\section*{Scaling a tin spectrum from one optical depth to another}

\textbf{Student.} Two tin plasmas emit near the same extreme-ultraviolet wavelengths, but one has a smaller optical depth. If its depth is half as large, I multiply the spectrum by one half. Why would I need another rule?

\textbf{Lecturer.} Because radiation emitted deep inside is partly absorbed on the way out. Let us fix the premises for one straight ray.

\begin{itemize}
\item The plasma is steady and uniform along a path of length $\ell$, with refractive index one.
\item Scattering into and out of the ray is neglected, and no radiation enters at the far end.
\item At each wavelength $\lambda$ considered, the absorption coefficient $\kappa_\lambda$, net of stimulated emission, is positive.
\end{itemize}

Let $L_\lambda$ be the spectral radiance, $j_\lambda$ the emission coefficient per unit volume, solid angle and wavelength, and $s$ the distance from the far end. Energy balance along the ray gives
\begin{equation}
\frac{dL_\lambda}{ds}=j_\lambda-\kappa_\lambda L_\lambda
=\kappa_\lambda\,(S_\lambda-L_\lambda),\qquad
S_\lambda=\frac{j_\lambda}{\kappa_\lambda}. \label{transfer}
\end{equation}
The ratio $S_\lambda$ is the source function.

\textbf{Student.} And the exponential comes from integrating that?

\textbf{Lecturer.} Yes. Multiply \eqref{transfer} by $e^{\kappa_\lambda s}$ and move the absorption term to the left:
\begin{equation}
\frac{d}{ds}\left(L_\lambda e^{\kappa_\lambda s}\right)
=\kappa_\lambda S_\lambda e^{\kappa_\lambda s}.
\end{equation}
Uniformity makes $\kappa_\lambda$ and $S_\lambda$ constants in $s$. Integrating from $0$ to $\ell$ with $L_\lambda(0)=0$ gives
\begin{equation}
L_\lambda(\ell)\,e^{\kappa_\lambda\ell}
=S_\lambda\left(e^{\kappa_\lambda\ell}-1\right).
\end{equation}
With the optical depth $\tau_\lambda=\kappa_\lambda\ell$, division by the exponential yields
\begin{equation}
L_\lambda=S_\lambda\left(1-e^{-\tau_\lambda}\right). \label{slab}
\end{equation}

\subsection*{Eliminating the depth}

\textbf{Student.} There is still an unknown depth at every wavelength. How can one parameter connect two whole spectra?

\textbf{Lecturer.} By two further premises. Plasmas 1 and 2 have the same $S_\lambda$, and their depths obey
\begin{equation}
\tau_{2,\lambda}=a\,\tau_{1,\lambda},\qquad a>0, \label{ratio}
\end{equation}
with one number $a$ for all wavelengths considered. Equation \eqref{slab} for plasma 1 gives
\begin{equation}
e^{-\tau_{1,\lambda}}=1-\frac{L_{1,\lambda}}{S_\lambda}. \label{trans}
\end{equation}
The right side lies between zero and one because $\tau_{1,\lambda}$ is positive and finite. Its real power $a$ is therefore defined, and
\begin{equation}
e^{-\tau_{2,\lambda}}=\left(e^{-\tau_{1,\lambda}}\right)^a
=\left(1-\frac{L_{1,\lambda}}{S_\lambda}\right)^a.
\end{equation}
Inserting this into \eqref{slab} for plasma 2 gives the scaling law
\begin{equation}
\boxed{\frac{L_{2,\lambda}}{S_\lambda}
=1-\left(1-\frac{L_{1,\lambda}}{S_\lambda}\right)^a.} \label{scaling}
\end{equation}
Taking logarithms gives the relative depth:
\begin{equation}
a=\frac{\ln(1-L_{2,\lambda}/S_\lambda)}
{\ln(1-L_{1,\lambda}/S_\lambda)}. \label{inverse}
\end{equation}
The denominator is nonzero because $\tau_{1,\lambda}>0$. Given $S_\lambda$ and the reference spectrum, one radiance of plasma 2 determines $a$. Equation \eqref{scaling} then predicts its radiance at the other wavelengths.

\textbf{Student.} So what happened to my factor of one half?

\textbf{Lecturer.} It is a limit. Dropping the wavelength index, form the ratio
\begin{equation}
\rho=\frac{L_2}{L_1}=\frac{1-e^{-a\tau_1}}{1-e^{-\tau_1}}.
\end{equation}
For $\tau_1\to0$, the expansion $1-e^{-x}=x+O(x^2)$ gives $\rho\to a$. For $\tau_1\to\infty$, both exponentials vanish and $\rho\to1$. Between these limits,
\begin{equation}
\frac{d\ln\rho}{d\tau_1}
=\frac{a}{e^{a\tau_1}-1}-\frac{1}{e^{\tau_1}-1}
=\frac{g(a\tau_1)-g(\tau_1)}{\tau_1},
\qquad g(x)=\frac{x}{e^x-1}.
\end{equation}
Since $1/g(x)=\int_0^1e^{xu}\,du$ increases with $x$, $g$ decreases. For $0<a<1$ the derivative is thus positive. The thinner plasma keeps a larger fraction of the reference radiance where the reference depth is larger, so a feature of larger reference depth gains contrast against one of smaller depth.

At what reference depth does your factor of one half stop working? The figure shows $\rho$ against $\tau_1$ with $a=1/2$ held fixed, together with its two limits. The curve stays close to 1/2 only while $\tau_1$ is small; at $\tau_1=1$ it has already risen to 0.622, and at large depth it levels off at 1.

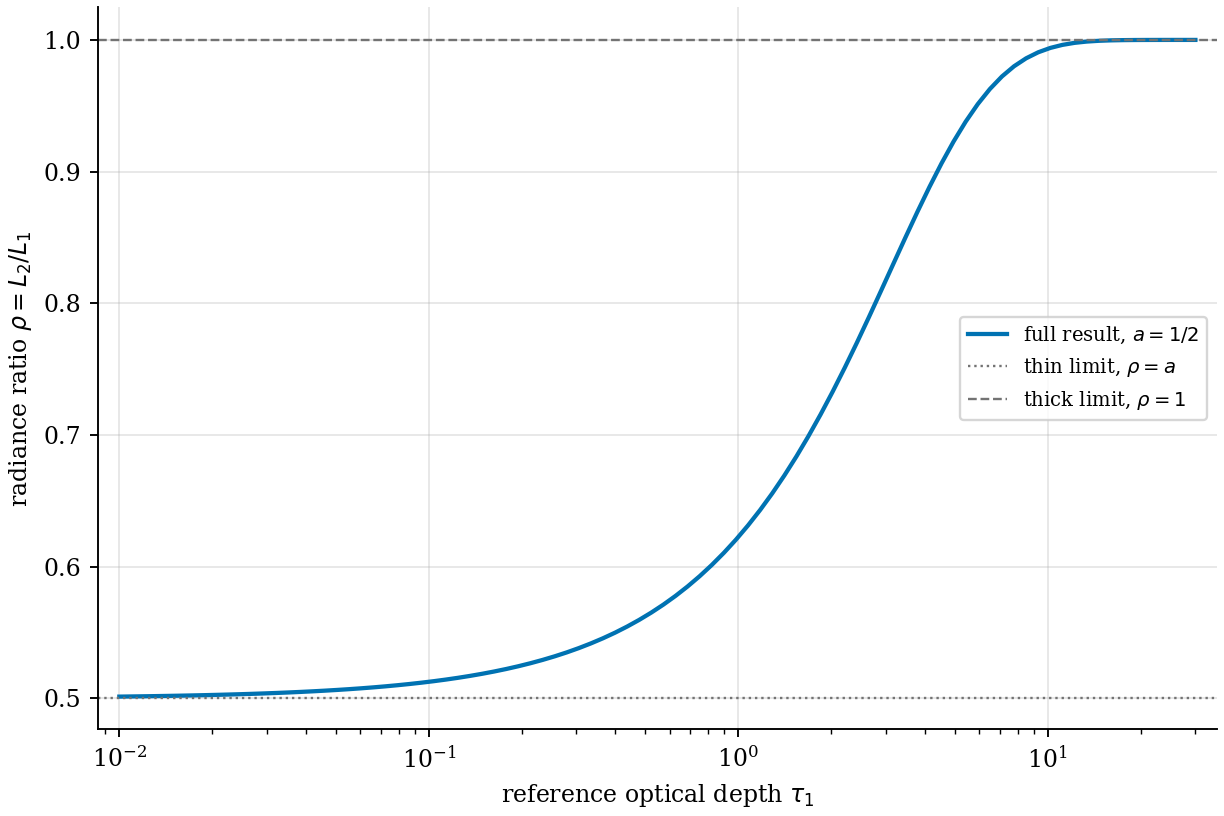

\subsection*{Where the premises enter for tin}

\textbf{Student.} You assumed equal source functions and equal opacity shapes. Does density scaling supply both?

\textbf{Lecturer.} It does under a condition on the ions. Consider transitions between bound levels, and let $n$ be the tin ion density. Suppose the two plasmas have the same fraction of ions in every level of every charge state, and the same emission and absorption profiles. Each transition then contributes in proportion to $n$:
\begin{equation}
j_\lambda=n\,\hat{\jmath}_\lambda,\qquad
\kappa_\lambda=n\,\hat{\kappa}_\lambda,
\end{equation}
where the quantities with hats are common to both plasmas. The density cancels in $S_\lambda=\hat{\jmath}_\lambda/\hat{\kappa}_\lambda$, while the depth is $n\ell\hat{\kappa}_\lambda$. Hence
\begin{equation}
a=\frac{n_2\ell_2}{n_1\ell_1}. \label{column}
\end{equation}

\textbf{Student.} But lower density changes the ionisation balance. You can't just keep the charge states.

\textbf{Lecturer.} The objection is right for Saha equilibrium at fixed temperature. In an ideal, nondegenerate plasma with density-independent partition functions, the Saha equation makes $n_{z+1}n_e/n_z$ a function of temperature, where $n_z$ is the density of charge state $z$ and $n_e$ the electron density. Reducing $n_e$ then raises $n_{z+1}/n_z$. Equal level fractions are therefore a separate premise of this model, and I don't impose Saha balance.

\textbf{Student.} Then how does the drive laser set the density ratio?

\textbf{Lecturer.} Through another model assumption: in both plasmas $n_e$ is the same fraction of the critical density. For cold, collisionless electrons, equating the plasma frequency to the laser frequency gives
\begin{equation}
n_c=\frac{\varepsilon_0m_e}{e^2}
\left(\frac{2\pi c}{\Lambda}\right)^2,
\end{equation}
where $\Lambda$ is the laser wavelength in vacuum. Equal charge fractions imply equal mean charge, so charge neutrality makes $n$ proportional to $n_e$. Thus
\begin{equation}
\frac{n_2}{n_1}=\left(\frac{\Lambda_1}{\Lambda_2}\right)^2,
\qquad
a=\left(\frac{\Lambda_1}{\Lambda_2}\right)^2\frac{\ell_2}{\ell_1}.
\label{laser}
\end{equation}

\subsection*{Three objections about the data}

\textbf{Student.} My spectra are in arbitrary units. Surely a common calibration factor cancels in \eqref{inverse}.

\textbf{Lecturer.} Test it with $L_1/S=3/4$ and $L_2/S=1/2$, for which $a=1/2$. Halve both radiances but leave $S$ unchanged. Equation \eqref{inverse} now returns 0.612, so the factor does not cancel. The radiances and $S_\lambda$ must be on the same scale.

\textbf{Student.} Suppose they are, but my spectrometer averages over a wavelength bin. May I insert the averages?

\textbf{Lecturer.} Take $S_\lambda$ constant across the bin and write $y_i=L_i/S$. The law reads $y_2=f(y_1)$ with
\begin{equation}
f(y)=1-(1-y)^a,\qquad
f''(y)=a(1-a)(1-y)^{a-2}.
\end{equation}
For $0<a<1$ this second derivative is positive. Jensen's inequality for a convex function then gives
\begin{equation}
\overline{y_2}\ge 1-\left(1-\overline{y_1}\right)^a.
\end{equation}
If $y_1$ varies across the bin, the inequality is strict, and inserting the averages into \eqref{inverse} overestimates $a$. The law applies to radiances resolved in wavelength.

\textbf{Student.} Then which wavelength should I use to find $a$? The brightest?

\textbf{Lecturer.} Consider a small error in $y_2$, with $y_1$ held fixed. Differentiating \eqref{inverse} gives
\begin{equation}
\frac{\partial a}{\partial y_2}
=-\frac{1}{(1-y_2)\ln(1-y_1)}
=\frac{e^{a\tau_1}}{\tau_1}. \label{error}
\end{equation}
The logarithm of the last expression has derivative $a-1/\tau_1$ with respect to $\tau_1$. It is negative below $\tau_1=1/a$ and positive above. For equal errors in $y_2$, the error in $a$ is thus smallest where $\tau_2=a\tau_1=1$. At larger depth the radiance approaches $S$ and carries less information about $a$.

\subsection*{Numerical illustration: two drive wavelengths}

\textbf{Student.} Show me the whole procedure with numbers.

\textbf{Lecturer.} Let plasma 1 be driven at 1060 nm and plasma 2 at 2000 nm. For this model I assume that the common source function is the Planck function with $k_BT=30$ eV:
\begin{equation}
S_\lambda=\frac{2hc^2}{\lambda^5}
\frac{1}{\exp[hc/(\lambda k_BT)]-1}.
\end{equation}
The radiances $L_1$ in the table are invented readings, resolved in wavelength. For plasma 2 there is one invented reading, at 13.5 nm; the other two values of $L_2$ are to be predicted. All radiances and source functions are in W\,$\mu$m$^{-2}$\,nm$^{-1}$\,sr$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ (nm) & $S_\lambda$ & $L_1$ & $\tau_1$ & $L_2$ \\
\hline
13.0 & 13.9 & 5 & 0.445 & 1.77 (predicted) \\
13.5 & 13.0 & 12 & 2.52 & 7.00 (reading) \\
14.0 & 12.2 & 8 & 1.07 & 3.39 (predicted) \\
\hline
\end{tabular}
\end{center}

The depths $\tau_1$ follow from \eqref{trans}. At 13.5 nm, equation \eqref{inverse} gives
\begin{equation}
a=\frac{\ln(1-7.00/13.0)}{\ln(1-12/13.0)}=0.305.
\end{equation}
Putting this $a$ into \eqref{scaling} produces the two predicted entries.

\textbf{Student.} Was the middle wavelength a sensible choice?

\textbf{Lecturer.} Its error factor from \eqref{error} is 0.856, against 2.58 at the shortest and 1.30 at the longest wavelength. It is the smallest of the three.

\textbf{Student.} And my simple rescaling by $a$?

\textbf{Lecturer.} It would leave the ratio of the middle to the shortest-wavelength radiance at 2.40. The scaling law raises that ratio to 3.96, as the larger reference depth at the middle wavelength requires.

\textbf{Student.} Does $a$ also tell me the density ratio?

\textbf{Lecturer.} It gives the ratio of the products $n\ell$, by \eqref{column}. The critical-density assumption supplies $n_2/n_1=0.281$, and \eqref{laser} then gives
\begin{equation}
\frac{\ell_2}{\ell_1}=\frac{a}{(\Lambda_1/\Lambda_2)^2}=1.09.
\end{equation}
In this model, the plasma driven at the longer wavelength has a relative optical depth of 0.305: its lower density is partly offset by a longer path.